\section*{Mid-gap operation of a diatomic phononic tether}

A tether has $N$ cells, each with a heavy mass $m_1$ and a light mass $m_2$, joined by equal lossless springs of stiffness $\beta$. Let $r=m_1/m_2>1$. At $\omega_0^2=\beta(1/m_1+1/m_2)$ the amplitude falls by $1/r$ per cell, and the anchor-limited quality factor grows as $(r^2)^N$. The assumption examined here is that the mode lies exactly at $\omega_0$.

\subsection*{Where the assumption enters}

With time factor $e^{-i\omega t}$, let $u_n$ and $v_n$ be the displacements of the heavy and light masses, $v_n$ lying between $u_n$ and $u_{n+1}$. Newton's equations are
\begin{equation}
\begin{aligned}
(2\beta-m_1\omega^2)u_n&=\beta(v_n+v_{n-1}),\\
(2\beta-m_2\omega^2)v_n&=\beta(u_n+u_{n+1}).
\end{aligned}
\end{equation}
For solutions proportional to $\lambda^n$ they require
\begin{equation}
(2\beta-m_1\omega^2)(2\beta-m_2\omega^2)=\beta^2(2+\lambda+\lambda^{-1}).
\end{equation}
The gap is $2\beta/m_1<\omega^2<2\beta/m_2$. Its centre in $\omega^2$ is $\omega_0^2$, so a general frequency in it is
\begin{equation}
\omega^2=\omega_0^2+s\beta\left(\frac1{m_2}-\frac1{m_1}\right),\qquad |s|<1.
\end{equation}
The left side of the dispersion relation becomes $-\beta^2(r-1)^2(1-s^2)/r$. Setting $\lambda=-e^{-\kappa}$ with $\kappa>0$ gives
\begin{equation}
\sinh\frac{\kappa}{2}=\frac{r-1}{2\sqrt r}\sqrt{1-s^2}.
\end{equation}
The assumption $s=0$ enters here and gives $\kappa=\ln r$.

The link to $Q$ holds for every $s$ in the gap. Write $u_n=A\lambda^n+B\lambda^{-n}$. The time-averaged power passing from $u_n$ to $v_n$ is
\begin{equation}
P=-\frac{\beta}{2}\,\omega\,\mathrm{Im}(u_nv_n^*)
=-\frac{\beta^2\omega\sinh\kappa}{2\beta-m_2\omega^2}\,\mathrm{Im}(A^*B).
\end{equation}
A linear absorbing anchor fixes the ratio $\rho=B\lambda^{-N}/(A\lambda^N)$, with $\mathrm{Im}\,\rho<0$ because $P>0$. Hence $\mathrm{Im}(A^*B)=|A|^2e^{-2\kappa N}\,\mathrm{Im}\,\rho$. At fixed $\omega$ and $A$, the stored energy $E$ tends to a constant as $N$ grows, so $Q=\omega E/P\propto e^{2\kappa N}$.

\subsection*{The first correction}

Expanding the relation for $\kappa$ about $s=0$ gives
\begin{equation}
\kappa=\ln r-\frac{r-1}{r+1}\,s^2+O(s^4).
\end{equation}
The linear term vanishes, and a shift to either side of the centre weakens the decay. The exponential factor in $Q$ becomes
\begin{equation}
e^{2\kappa N}\simeq (r^2)^N\exp\left(-\frac{2(r-1)}{r+1}\,Ns^2\right),
\end{equation}
for $Ns^4\ll1$. The correction to the exponent is thus proportional to the number of cells.

The decay constant $\kappa$ is flat around the centre of the gap and falls to zero at both edges, where the first correction still gives a clearly positive value. Plotted are the full relation and the first correction against $s$, for a fixed mass ratio $r=10$.

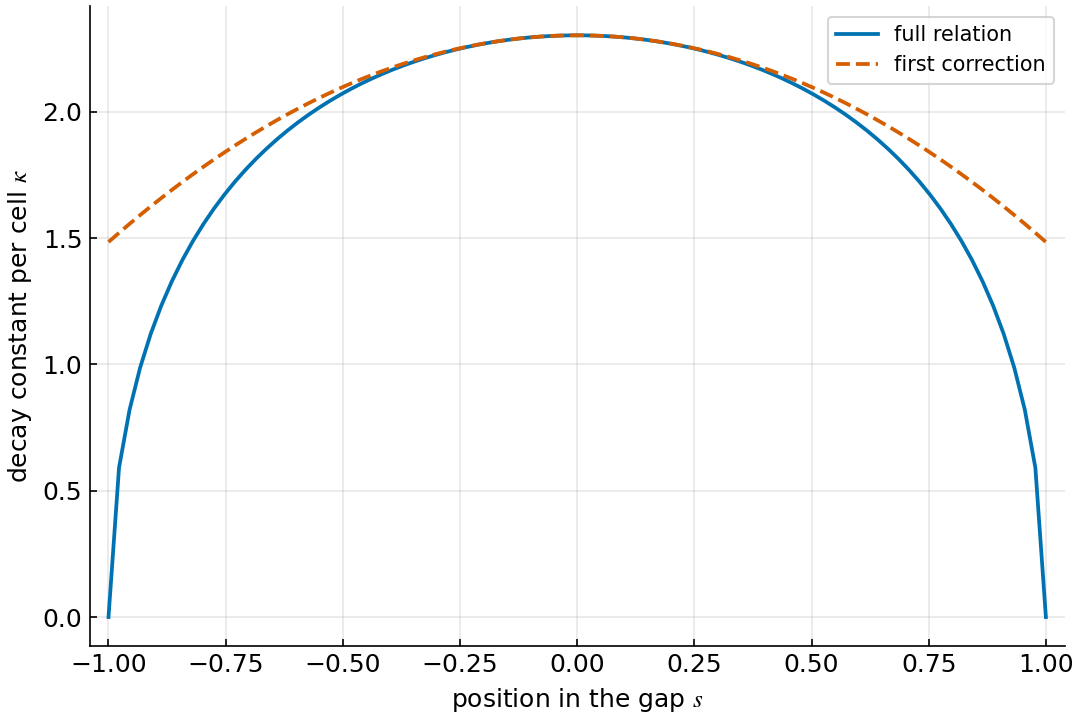

\subsection*{Size for a membrane frame}

Consider a lumped model of the tethers in a silicon nitride membrane frame, with $r=10$. Let the mode lie at $\omega=(1+\varepsilon)\omega_0$ with an assumed offset $\varepsilon=5\%$, and let the tether have an assumed $N=8$ cells. Then
\begin{equation}
s=\frac{r+1}{r-1}\left[(1+\varepsilon)^2-1\right]=0.125.
\end{equation}
The first correction lowers $\kappa$ from $2.303$ to $2.290$; the full relation gives $2.290$. From the full relation, each added cell multiplies $Q$ by $97.4$ instead of $100$.

Over all $N$ cells, the first correction multiplies the exponential factor by $0.814$, and the full relation by $0.813$. These ratios describe the exponential factor alone, since $\rho$ and $E$ in the prefactor also depend on $\omega$.